\paragraph{Question.} A NiSi disc of radius $r$ contacts an n$^+$ Si layer and is surrounded by a NiSi ring with a gap $s$ between them. How does the resistance $R(0)$, reached as $s\to0$, respond if one of these changes is made:
(a) the contact resistivity $\rho_c$ doubles;
(b) the sheet resistance $R_{sh}$ of the whole layer doubles;
(c) the radius is halved;
(d) silicidation doubles the sheet resistance beneath the metal, but not in the gap?
And (e): how does $R$ rise when the gap is opened?

The model system has $r=$ 600 nm, an assumed $\rho_c=$ 4 × 10⁻⁸ $\Omega\,$cm$^2$ and an assumed $R_{sh}=$ 100 $\Omega$ per square. With $L_T=\sqrt{\rho_c/R_{sh}}$, this gives $L_T=$ 200 nm and $x=r/L_T=$ 3.

\paragraph{Margin, at ``let the gap close''.} The two metals stay electrically separate in the limit. Current must still leave the disc through the interface, cross $r$ in the silicon and enter the ring. The premises are equipotential metals, an ohmic interface, a thin layer, circular symmetry and a ring that extends to infinity. Except in (d), one $R_{sh}$ holds throughout the layer.

\paragraph{Margin, at ``the solution is''.} Let $u$ be the magnitude of the voltage across the interface at radial coordinate $\xi$. Current conservation gives
\begin{equation}
u''+\frac{u'}{\xi}=\frac{u}{L_T^2}.
\end{equation}
Regularity at the centre selects $I_0(\xi/L_T)$ under the disc, and decay at infinity selects $K_0(\xi/L_T)$ under the ring. The radial current has magnitude $2\pi\xi|u'|/R_{sh}$. Dividing the edge voltages by this current, and adding the gap, gives
\begin{equation}
R(s)=\frac{R_{sh}}{2\pi}\left[\ln\frac{r+s}{r}+\frac{h(x)}{x}+\frac{g(y)}{y}\right],
\qquad y=\frac{r+s}{L_T},
\label{eq:full}
\end{equation}
where $h=I_0/I_1$ and $g=K_0/K_1$.

\paragraph{Margin, at ``by the Wronskian''.} At $s=0$ the numerator of $h+g$ is $I_0K_1+I_1K_0$. From $I_0'=I_1$, $K_0'=-K_1$, $(xI_1)'=xI_0$ and $(xK_1)'=-xK_0$, the derivative of $x(I_0K_1+I_1K_0)$ is zero. Its value as $x\to0$ is 1, so
\begin{equation}
R(0)=R_{sh}F(x),\qquad F(x)=\frac{1}{2\pi x^2I_1(x)K_1(x)}.
\label{eq:zero}
\end{equation}
For the model, $R(0)=$ 11.14 $\Omega$.

\paragraph{Margin, at ``curvature cancels''.} The same derivatives give
\begin{equation}
g'=-1+g^2+\frac{g}{x},\qquad h'=1-h^2+\frac{h}{x}.
\end{equation}
Replacing $x$ by $-x$ turns the first equation into the second. The large-$x$ series of both ratios start with 1, and the equations then fix every later coefficient:
\begin{equation}
h\sim1+\frac{1}{2x}+\frac{3}{8x^2}+\cdots,\qquad
g\sim1-\frac{1}{2x}+\frac{3}{8x^2}+\cdots.
\end{equation}
All odd powers cancel in the sum, so
\begin{equation}
R(0)\sim\frac{R_{sh}L_T}{\pi r}\left[1+\frac{3}{8x^2}+O(x^{-4})\right].
\label{eq:large}
\end{equation}

\paragraph{Margin, before calculating: the signs.} At fixed total current, the actual current distribution minimises the Joule heat (Thomson's principle). To first order, a changed resistivity therefore alters the heat as if the currents stayed put. Hence $\partial\ln R(0)/\partial\ln\rho_c$ is the share of heat produced at the interface, and $\partial\ln R(0)/\partial\ln R_{sh}$ is the share produced in the layer. Both shares are positive and they add to 1. Changes (a) and (b) raise $R(0)$, each by less than a factor of two.

To find the shares, define $p=-d\ln F/d\ln x$. Differentiating \eqref{eq:zero} gives
\begin{equation}
p=x\,(h-g)\sim1+\frac{3}{4x^2}+\cdots .
\label{eq:p}
\end{equation}
Since $x=r\sqrt{R_{sh}/\rho_c}$, the local exponents of $R(0)$ are
\begin{equation}
\rho_c:\ \frac p2,\qquad R_{sh}:\ 1-\frac p2,\qquad r:\ -p .
\end{equation}
The interface share is $p/2$, so $p>0$ and change (c) also raises $R(0)$.

\paragraph{Margin, before calculating: the sizes.} In the limit of large $x$, $p=1$: interface and layer share the heat equally. Doubling either resistivity then multiplies $R(0)$ by $\sqrt2$, and halving $r$ multiplies it by 2. The next term of \eqref{eq:p} raises the response to $\rho_c$ and to $r$, and lowers the response to $R_{sh}$. Here $p=$ 1.108. Keeping this exponent constant during the change gives the third column below; the last column evaluates \eqref{eq:zero} anew.

\begin{center}
\begin{tabular}{lccc}
Change & Large-$x$ factor & Factor from $p$ & Full factor \\ \hline
(a) $\rho_c$ doubled & $\sqrt2$ & 1.468 & 1.494 \\
(b) $R_{sh}$ doubled & $\sqrt2$ & 1.362 & 1.378 \\
(c) $r$ halved & 2 & 2.156 & 2.332
\end{tabular}
\end{center}

The full factors lie above $\sqrt2$ for (a), below it for (b) and above 2 for (c), as predicted.

The interface's share of the heat rises and the layer's falls as $x$ decreases from the nearly equal division at large $x$. The two shares, $p/2$ and $1-p/2$, are plotted at zero gap against $x=r/L_T$, the only parameter on which they depend; the vertical line marks the model at $x=$ 3. Changes (a) and (c) move the system to the left and (b) moves it to the right, so in each case the relevant exponent grows during the change and the full factor exceeds the one from constant $p$.

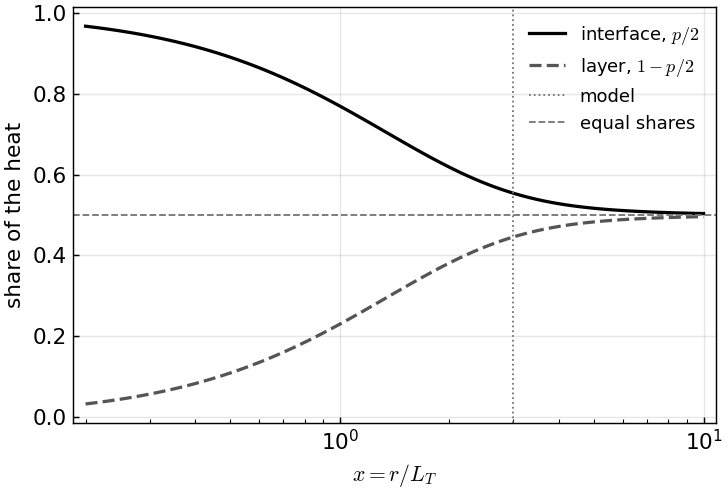

\paragraph{Margin, at ``insert the measured $R_{sh}$'': change (d).} Reason first. The sheet resistance of the gap enters through the logarithm alone, and the logarithm vanishes at $s=0$. What remains is \eqref{eq:zero} with the sheet resistance beneath the metal. The resistance therefore rises exactly as in (b), to 15.35 $\Omega$, although the gap has not changed.

Suppose the unchanged gap value $R_{sh}$ is now used to extract $\rho_c$. The whole rise is then blamed on the interface, and the extracted value is too high. At large $x$, $R(0)^2$ is proportional to the product of contact resistivity and sheet resistance, which predicts an error factor of 2. With the local exponents, a rise by $2^{1-p/2}$ is read as a contact resistivity larger by
\begin{equation}
\left(2^{1-p/2}\right)^{2/p}=2^{(2-p)/p},
\end{equation}
which is 1.746. For the full calculation, solve $R_{sh}F(x_a)=R(0)$ for $x_a$ and form $\rho_a=R_{sh}r^2/x_a^2$. The result is $\rho_a/\rho_c=$ 1.749, an overestimate although the interface itself is unaltered.

\paragraph{Margin, at ``extrapolate to zero gap'': change (e).} Opening the gap adds silicon to the path, which raises $R$. It also lengthens the inner edge of the ring, which lowers the ring's contribution. The equation for $g'$ gives $(g/y)'=(g^2-1)/y$, so differentiating \eqref{eq:full} yields
\begin{equation}
\frac{dR}{ds}=\frac{R_{sh}}{2\pi(r+s)}\,g(y)^2 .
\label{eq:slope}
\end{equation}
The integral representation $K_1-K_0=\int_0^\infty e^{-y\cosh t}(\cosh t-1)\,dt$ is positive, so $0<g<1$. The resistance rises, but more slowly than the gap's own sheet resistance would suggest.

For $s=$ 60 nm, the bare-sheet estimate $R_{sh}s/(2\pi r)$ is 1.592 $\Omega$. Multiplication by $g(x)^2=$ 0.7484 predicts 1.191 $\Omega$, and the full difference $R(s)-R(0)$ from \eqref{eq:full} is 1.149 $\Omega$. A line drawn back from this gap with the bare-sheet slope $R_{sh}/(2\pi r)$ therefore meets $s=0$ at 10.70 $\Omega$, below the true $R(0)$ of 11.14 $\Omega$.